\textbf{Student.} The random-phase approximation, or RPA, replaces the direct correlation function $c(r)$ by $-\beta v(r)$. That looks like a weak-coupling formula. Why should it become right at high density, where each particle overlaps with more and more others?

\textbf{Lecturer.} Because the mean interaction energy per particle grows with the density, while the amount by which correlations can lower it stays bounded. Take identical classical particles in three dimensions, with pair potential $v(r)$ and number density $\rho$. The temperature, and with it $\beta=1/k_BT$, is held fixed as $\rho$ grows. Our Fourier conventions are
\begin{equation}
\tilde v(k)=\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}\,v(r),\qquad \int_k\equiv\int\frac{d^3k}{(2\pi)^3}.
\end{equation}
The first premise is that $v$ is spherically symmetric, continuous and integrable, and that $\tilde v$ is nonnegative and integrable, with $\tilde v(0)>0$. Fourier inversion then shows that the potential is bounded:
\begin{equation}\label{eq:bounded}
|v(r)|\le v(0)=\int_k\tilde v(k)<\infty .
\end{equation}
The second premise is that the bulk fluid is uniform and isotropic at the densities considered. With the pair distribution function $g$ and $h=g-1$, the Ornstein--Zernike relation gives the structure factor
\begin{equation}\label{eq:oz}
S(k)=1+\rho\tilde h(k)=\frac{1}{1-\rho\tilde c(k)} .
\end{equation}
A third premise, on smoothness, will be stated where we need it.

\textbf{Student.} Why restrict the sign of $\tilde v$? Surely a bounded, integrable potential is soft enough.

\textbf{Lecturer.} Suppose that $\tilde v(k)<0$ at some $k$ and that $\tilde c(k)$ tended to $-\beta\tilde v(k)$. Then $1-\rho\tilde c(k)$ would turn negative at large $\rho$. But $S(k)$ is the variance of a Fourier component of the density, divided by the mean particle number, and cannot be negative. The step potential, equal to $\epsilon>0$ for $r<R$ and zero beyond, is bounded and integrable, yet
\begin{equation}
\tilde v(k)=4\pi\epsilon\,\frac{\sin kR-kR\cos kR}{k^3}
\end{equation}
equals $-\epsilon R^3/\pi$ at $kR=2\pi$. For a uniform fluid of such particles the claimed limit is impossible.

\textbf{Student.} Granted. But how do you reach $c$ without summing a series in the density?

\textbf{Lecturer.} Through the variational principle of classical density functional theory. Let $p_N(\mathbf r_1,\dots,\mathbf r_N)$ be the probability density for finding $N$ particles at the given positions, normalized by integrating over positions and summing over $N$. For a profile $n(\mathbf r)$ confined to a volume $V$, the intrinsic free energy is
\begin{equation}\label{eq:levy}
F[n]=\inf_{p\to n}\Big\langle U+k_BT\ln\big(N!\,\Lambda^{3N}p_N\big)\Big\rangle ,
\end{equation}
where $U=\sum_{i<j}v(|\mathbf r_i-\mathbf r_j|)$, $\Lambda$ is the thermal wavelength, and the infimum runs over distributions with one-body density $n$. One of these is the Poisson distribution of independent particles,
\begin{equation}
p^0_N=\frac{e^{-\bar N}}{N!}\prod_{i=1}^N n(\mathbf r_i),\qquad \bar N=\int d^3r\,n(\mathbf r).
\end{equation}
Write $p_N=p_N^0\,(p_N/p_N^0)$ inside the logarithm. The factor $p_N^0$ contributes $k_BT\int d^3r\,n[\ln(\Lambda^3n)-1]$, the ideal-gas free energy, whichever admissible $p$ is used for the average. The excess free energy is therefore
\begin{equation}\label{eq:fex}
F_{\rm ex}[n]=\inf_{p\to n}\big(\langle U\rangle+k_BT\,D\big),\qquad D=\Big\langle\ln\frac{p_N}{p_N^0}\Big\rangle\ge0 ,
\end{equation}
where the sign of $D$ is the Gibbs inequality. The direct correlation function is its second functional derivative, taken in the uniform fluid:
\begin{equation}\label{eq:cdef}
c(|\mathbf r-\mathbf r'|)=-\beta\,\frac{\delta^2F_{\rm ex}}{\delta n(\mathbf r)\,\delta n(\mathbf r')} .
\end{equation}
Now use $p^0$ as a trial distribution. It has $D=0$ and pair density $n(\mathbf r)n(\mathbf r')$, so
\begin{equation}\label{eq:mf}
F_{\rm ex}[n]\le F_{\rm MF}[n]\equiv\frac12\iint d^3r\,d^3r'\,n(\mathbf r)\,v(|\mathbf r-\mathbf r'|)\,n(\mathbf r') .
\end{equation}
Inserting $F_{\rm MF}$ for $F_{\rm ex}$ in \eqref{eq:cdef} gives $c=-\beta v$, the RPA.

\textbf{Student.} That is just an upper bound. The particles could avoid one another and push the free energy far below it.

\textbf{Lecturer.} The first premise limits how far. Introduce the microscopic density $\nu(\mathbf r)=\sum_i\delta^3(\mathbf r-\mathbf r_i)$. The double sum over all particles includes $N$ self-terms, which must be removed:
\begin{equation}
U=\frac12\iint d^3r\,d^3r'\,\nu(\mathbf r)\,v(|\mathbf r-\mathbf r'|)\,\nu(\mathbf r')-\frac12Nv(0).
\end{equation}
Put $\nu=n+\xi$, where the fluctuation $\xi$ has zero mean. The cross terms vanish on averaging, and the quadratic term can be written in Fourier space:
\begin{equation}
\langle U\rangle=F_{\rm MF}[n]+\frac12\int_k\tilde v(k)\,\big\langle|\tilde\xi(\mathbf k)|^2\big\rangle-\frac12\bar Nv(0).
\end{equation}
The middle term is nonnegative because $\tilde v\ge0$. Since $D$ is nonnegative too, every admissible distribution in \eqref{eq:fex} gives at least $F_{\rm MF}-\bar Nv(0)/2$. Together with \eqref{eq:mf} this yields
\begin{equation}\label{eq:sandwich}
0\le F_{\rm MF}[n]-F_{\rm ex}[n]\le\frac12\bar Nv(0).
\end{equation}
Correlations can save at most $v(0)/2$ per particle, for any profile and at any temperature. In the uniform fluid the mean-field energy per particle is $\rho\tilde v(0)/2$. Define
\begin{equation}\label{eq:params}
\alpha=\rho\beta\tilde v(0),\qquad \lambda=\frac{v(0)}{\rho\,\tilde v(0)} .
\end{equation}
The excess free energy per particle then obeys
\begin{equation}\label{eq:bracket}
\frac{\alpha}{2}\,(1-\lambda)\le\frac{\beta F_{\rm ex}}{\bar N}\le\frac{\alpha}{2}.
\end{equation}
The small parameter is $\lambda$, which falls as $1/\rho$ whatever the value of $\beta v(0)$.

\textbf{Student.} You have bounded a free energy, but $c$ is a second derivative. A small function can have a large curvature.

\textbf{Lecturer.} It can, so let us isolate the function in question. Take the profiles
\begin{equation}
n(\mathbf r)=\rho\,[1+a\,u(\mathbf r)],\qquad |a|\le1,
\end{equation}
with $u=\cos(\mathbf k\cdot\mathbf r)$ to probe a wave number $k\ne0$, and $u=1$ to probe $k=0$. Let $m$ be the spatial mean of $u^2$, which is $1/2$ in the first case and $1$ in the second. As $V\to\infty$,
\begin{equation}\label{eq:mfa}
\frac{F_{\rm MF}}{V}\to
\begin{cases}
\frac12\rho^2\big[\tilde v(0)+\frac12a^2\tilde v(k)\big], & k\ne0,\\[2pt]
\frac12\rho^2\,\tilde v(0)\,(1+a)^2, & k=0.
\end{cases}
\end{equation}
In both cases the second derivative with respect to $a$ is $m\rho^2\tilde v(k)$. Define the scaled remainder
\begin{equation}\label{eq:theta}
\theta(a)=\lim_{V\to\infty}\frac{F_{\rm MF}-F_{\rm ex}}{V\rho^2\,\tilde v(0)} .
\end{equation}
The mean density of these profiles is at most $2\rho$, so \eqref{eq:sandwich} gives
\begin{equation}\label{eq:small}
0\le\theta(a)\le\lambda .
\end{equation}
Here is the third premise. The limit \eqref{eq:theta} exists and commutes with differentiation in $a$. Moreover, for each $k$ there are constants $M$ and $0<a_0\le1$, independent of $\rho$ at high density, such that $\theta$ has a continuous third derivative with
\begin{equation}\label{eq:smooth}
|\theta'''(a)|\le M\qquad\text{for }|a|\le a_0 .
\end{equation}
Because $F_{\rm MF}$ is quadratic in $a$, this says that the third derivative of $F_{\rm ex}/V$ grows no faster than $\rho^2$, the order of $F_{\rm ex}/V$ itself.

\textbf{Student.} Haven't you just assumed the answer?

\textbf{Lecturer.} It is an assumption, and the limit of $c$ will be conditional on it, but by itself it says nothing about the value of $\theta''(0)$. It excludes behavior like that of $\lambda\sin^2(a/\sqrt\lambda)$. That function satisfies \eqref{eq:small} and keeps a curvature of $2$ at the origin, at the price of a third derivative of amplitude $4/\sqrt\lambda$.

Now connect $\theta$ to $c$. By \eqref{eq:cdef}, the second derivative of $F_{\rm ex}/V$ at $a=0$ is $-m\rho^2k_BT\,\tilde c(k)$. Subtracting this from the mean-field value gives
\begin{equation}\label{eq:curv}
\theta''(0)=m\,\frac{\tilde c(k)+\beta\tilde v(k)}{\beta\tilde v(0)} .
\end{equation}
For $0<a\le a_0$, Taylor's theorem gives
\begin{equation}\label{eq:taylor}
\theta(\pm a)=\theta(0)\pm a\,\theta'(0)+\frac{a^2}{2}\theta''(0)+E_\pm,\qquad |E_\pm|\le\frac{Ma^3}{6}.
\end{equation}
Add the two expansions. By \eqref{eq:small}, the combination $\theta(a)+\theta(-a)-2\theta(0)$ has magnitude at most $2\lambda$, so
\begin{equation}
|\theta''(0)|\le\frac{2\lambda}{a^2}+\frac{Ma}{3}.
\end{equation}
We are free to choose $a=\lambda^{1/3}$, which lies below $a_0$ once the density is high enough. With \eqref{eq:curv} and $m\ge1/2$,
\begin{equation}\label{eq:climit}
\big|\tilde c(k)+\beta\tilde v(k)\big|\le2\beta\tilde v(0)\Big(2+\frac M3\Big)\lambda^{1/3}\;\longrightarrow\;0\qquad(\rho\to\infty).
\end{equation}
This is the sense in which $c(r)$ tends to $-\beta v(r)$: each Fourier component converges.

\textbf{Student.} But \eqref{eq:oz} multiplies $\tilde c$ by $\rho$. Doesn't that magnify the error again?

\textbf{Lecturer.} It magnifies the leading term as well. Write $x(k)=\rho\beta\tilde v(k)$ and define
\begin{equation}\label{eq:srpa}
S_{\rm RPA}(k)=\frac{1}{1+\rho\beta\tilde v(k)}=\frac{1}{1+x(k)} .
\end{equation}
At every fixed $k$ with $\tilde v(k)>0$, equations \eqref{eq:oz} and \eqref{eq:climit} give
\begin{equation}
\left|\frac{S_{\rm RPA}(k)}{S(k)}-1\right|=\frac{\rho\,|\tilde c(k)+\beta\tilde v(k)|}{1+\rho\beta\tilde v(k)}\le\frac{|\tilde c(k)+\beta\tilde v(k)|}{\beta\tilde v(k)}\;\longrightarrow\;0 .
\end{equation}
The relative error of the structure factor vanishes.

\textbf{Student.} And the pressure? The compressibility route integrates from zero density, through states about which your limit says nothing.

\textbf{Lecturer.} We can get the true pressure without that integration. First evaluate the route within the RPA. The compressibility equation $\beta\,\partial P/\partial\rho=1/S(0)$, with \eqref{eq:srpa} and $P=0$ at $\rho=0$, gives for $Z=\beta P/\rho$
\begin{equation}\label{eq:zc}
Z_c=\frac1\rho\int_0^\rho d\rho'\,\big[1+\rho'\beta\tilde v(0)\big]=1+\frac12\rho\beta\tilde v(0)=1+\frac\alpha2 .
\end{equation}
For the true pressure use the profile with $u=1$. By \eqref{eq:mfa} and \eqref{eq:theta}, the excess free energy per volume at density $\rho(1+a)$ is $f_{\rm ex}=\rho^2\tilde v(0)[(1+a)^2/2-\theta(a)]$. The excess pressure is $\rho\,\partial f_{\rm ex}/\partial\rho-f_{\rm ex}$, which equals $\partial f_{\rm ex}/\partial a-f_{\rm ex}$ at $a=0$. Hence
\begin{equation}
Z=1+\frac\alpha2+\alpha\,\big[\theta(0)-\theta'(0)\big].
\end{equation}
This time subtract the two expansions \eqref{eq:taylor}. Since $|\theta(a)-\theta(-a)|\le\lambda$, we find $|\theta'(0)|\le\lambda/(2a)+Ma^2/6$. Choosing $a=\lambda^{1/3}$ again and using $\alpha/Z_c<2$,
\begin{equation}\label{eq:zlimit}
\left|\frac{Z}{Z_c}-1\right|\le2\lambda+\Big(1+\frac M3\Big)\lambda^{2/3}\;\longrightarrow\;0 .
\end{equation}
So \eqref{eq:zc} gives the pressure with vanishing relative error.

\textbf{Student.} I still distrust an approximation that offers two pressures. If I put the RPA pair distribution into the virial equation, why should I recover $Z_c$?

\textbf{Lecturer.} At finite density you do not, and we can calculate the gap. For this step assume also that $v$ is smooth and that it and its derivatives decay faster than any power of $r$; then $\tilde v$ has the same properties in $k$. The virial equation is
\begin{equation}
Z_v=1-\frac{\beta\rho}{6}\int d^3r\;r\,v'(r)\,[1+h(r)] .
\end{equation}
Multiplication by $\mathbf r$ becomes differentiation in $\mathbf k$, so the transform of $rv'(r)=\mathbf r\cdot\nabla v$ is $-\nabla_{\mathbf k}\cdot(\mathbf k\tilde v)=-(3\tilde v+k\tilde v')$. At $k=0$ this equals $-3\tilde v(0)$. The $1$ in the square bracket therefore contributes $\alpha/2$, which reproduces $Z_c$. For the remaining term, \eqref{eq:oz} and \eqref{eq:srpa} give $\rho\tilde h=-x/(1+x)$, and Parseval's theorem yields
\begin{equation}\label{eq:gapraw}
Z_c-Z_v=\frac{1}{6\rho}\int_k\Big(3x+k\frac{dx}{dk}\Big)\frac{x}{1+x} .
\end{equation}
The term with the derivative contains a total derivative,
\begin{equation}
\frac{x}{1+x}\,\frac{dx}{dk}=\frac{d}{dk}\big[x-\ln(1+x)\big].
\end{equation}
Integrate it by parts with the measure $k^2dk/(2\pi^2)$. The boundary terms vanish, and it becomes $-3\int_k[x-\ln(1+x)]$. Since $x^2/(1+x)-x=-x/(1+x)$,
\begin{equation}\label{eq:gap}
Z_c-Z_v=\frac{1}{2\rho}\int_k\Big[\ln(1+x)-\frac{x}{1+x}\Big].
\end{equation}

\textbf{Student.} But $x$ grows with $\rho$, so that integral grows too. Why does the prefactor win?

\textbf{Lecturer.} The bracket vanishes at $x=0$, and its derivative $x/(1+x)^2$ lies between $0$ and $1$. Thus the bracket lies between $0$ and $x$. Divided by $\rho$, it is bounded by $\beta\tilde v(k)$, which is independent of $\rho$ and integrable by \eqref{eq:bounded}. At each $k$ it is also bounded by $\ln[1+\rho\beta\tilde v(k)]/\rho$, which tends to zero. The dominated convergence theorem gives
\begin{equation}
0\le Z_c-Z_v\le\frac12\beta v(0),\qquad \lim_{\rho\to\infty}(Z_c-Z_v)=0 .
\end{equation}
The difference itself vanishes, although both $Z_c$ and $Z_v$ diverge. The same argument applies to the RPA pair correlation function, since
\begin{equation}\label{eq:hbound}
|h(r)|\le-h(0)=\frac1\rho\int_k\frac{x}{1+x}\;\longrightarrow\;0 .
\end{equation}
Hence $g(r)$ tends to $1$ even though $S(0)$ tends to $0$: the factor $\rho$ in $S=1+\rho\tilde h$ lets a weak correlation suppress the density fluctuations.

\textbf{Student.} Show me a potential for which these integrals can be done.

\textbf{Lecturer.} Take the Gaussian core model, with $\epsilon>0$. Its transform is a product of three one-dimensional Gaussian integrals:
\begin{equation}
v(r)=\epsilon\,e^{-r^2/R^2},\qquad \tilde v(k)=\pi^{3/2}\epsilon R^3\,e^{-k^2R^2/4}.
\end{equation}
The transform is positive at every $k$, and all our conditions on the potential hold. The parameters \eqref{eq:params} and the structure factor become
\begin{equation}\label{eq:gcm}
\alpha=\pi^{3/2}\beta\epsilon\,\rho R^3,\qquad \lambda=\frac{1}{\pi^{3/2}\rho R^3},\qquad S_{\rm RPA}(k)=\frac{1}{1+\alpha e^{-k^2R^2/4}} .
\end{equation}
Substitute $t=k^2R^2/4$ and $\eta=\ln\alpha$. The measure becomes $2\sqrt t\,dt/(\pi^2R^3)$, and $x/(1+x)=1/(1+e^{t-\eta})$. This leads to the Fermi--Dirac integrals
\begin{equation}
I_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{t^j\,dt}{1+e^{t-\eta}} .
\end{equation}
Using $\Gamma(3/2)=\sqrt\pi/2$, and integrating the logarithm once by parts, we obtain
\begin{equation}
\frac1\rho\int_k\frac{x}{1+x}=\lambda I_{1/2}(\eta),\qquad \frac1\rho\int_k\ln(1+x)=\lambda I_{3/2}(\eta).
\end{equation}
Equations \eqref{eq:gap} and \eqref{eq:hbound} then read
\begin{equation}\label{eq:gcmgap}
Z_c-Z_v=\frac\lambda2\big[I_{3/2}(\eta)-I_{1/2}(\eta)\big],\qquad g(0)=1-\lambda I_{1/2}(\eta).
\end{equation}
For large $\eta$ the factor $1/(1+e^{t-\eta})$ tends to a unit step in the variable $t/\eta$, so $I_j\sim\eta^{j+1}/\Gamma(j+2)$. The gap therefore closes as
\begin{equation}
Z_c-Z_v\sim\frac{4\,(\ln\alpha)^{5/2}}{15\pi^2\rho R^3}\qquad(\rho\to\infty).
\end{equation}

\textbf{Student.} That is still a limit. What do the formulas give at $\rho R^3=5$?

\textbf{Lecturer.} Assume a model coupling $\beta\epsilon=2$, so that full overlap of two particles costs more than $k_BT$. Equation \eqref{eq:gcm} gives $\alpha=55.68$ and $\lambda=0.0359$, so $\eta=4.020$. The RPA structure factor rises from $S_{\rm RPA}(0)=0.0176$ toward $1$, passing through $1/2$ at $kR=2\sqrt\eta=4.01$. The two integrals are $I_{1/2}=6.555$ and $I_{3/2}=13.39$. By \eqref{eq:gcmgap}, $g(0)=0.765$, and by \eqref{eq:hbound} this is the minimum of the RPA pair distribution, which is thus positive everywhere. The two routes give
\begin{equation}
Z_c=28.84,\qquad Z_v=28.72,\qquad Z_c-Z_v=0.12,
\end{equation}
a gap of 0.43\% of $Z_c$.

Equation \eqref{eq:gcmgap} also gives the gap between the two routes at other densities, and the figure plots it against $\rho R^3$ at fixed $\beta\epsilon=2$, together with the asymptote $4(\ln\alpha)^{5/2}/(15\pi^2\rho R^3)$. The gap first grows, passes through a maximum and then falls toward zero, with the asymptote still lying above it at the highest densities shown. The vertical line marks our state, already past the maximum, where the gap is 0.43\% of $Z_c$.

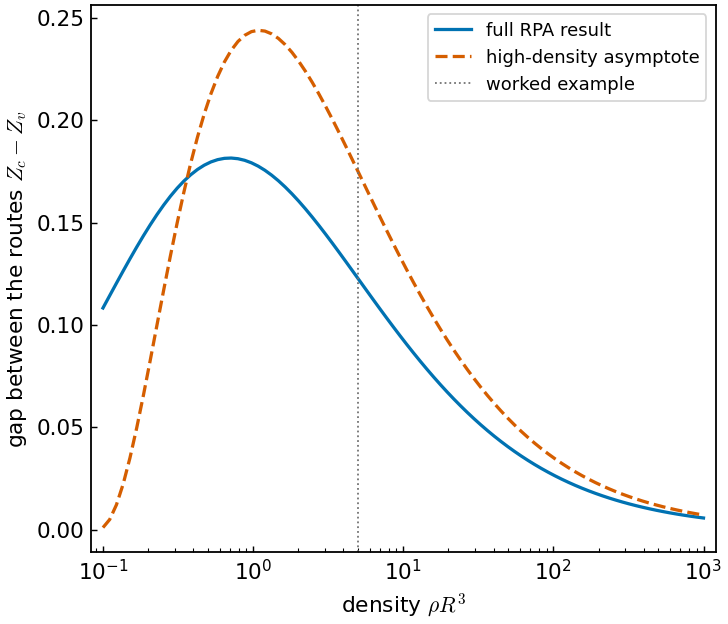

\textbf{Student.} Is that percentage an error bar on the true pressure of the model?

\textbf{Lecturer.} No, it compares two RPA formulas with each other. The bound \eqref{eq:zlimit} on the true pressure contains $M$, which we assumed finite but did not calculate. For the free energy, however, \eqref{eq:bracket} supplies an error bar that needs no smoothness premise. At this state the model at uniform density satisfies
\begin{equation}
26.84\le\frac{\beta F_{\rm ex}}{\bar N}\le27.84,
\end{equation}
so its excess free energy lies below the mean-field value, from which the RPA follows, by at most 3.6\% of that value.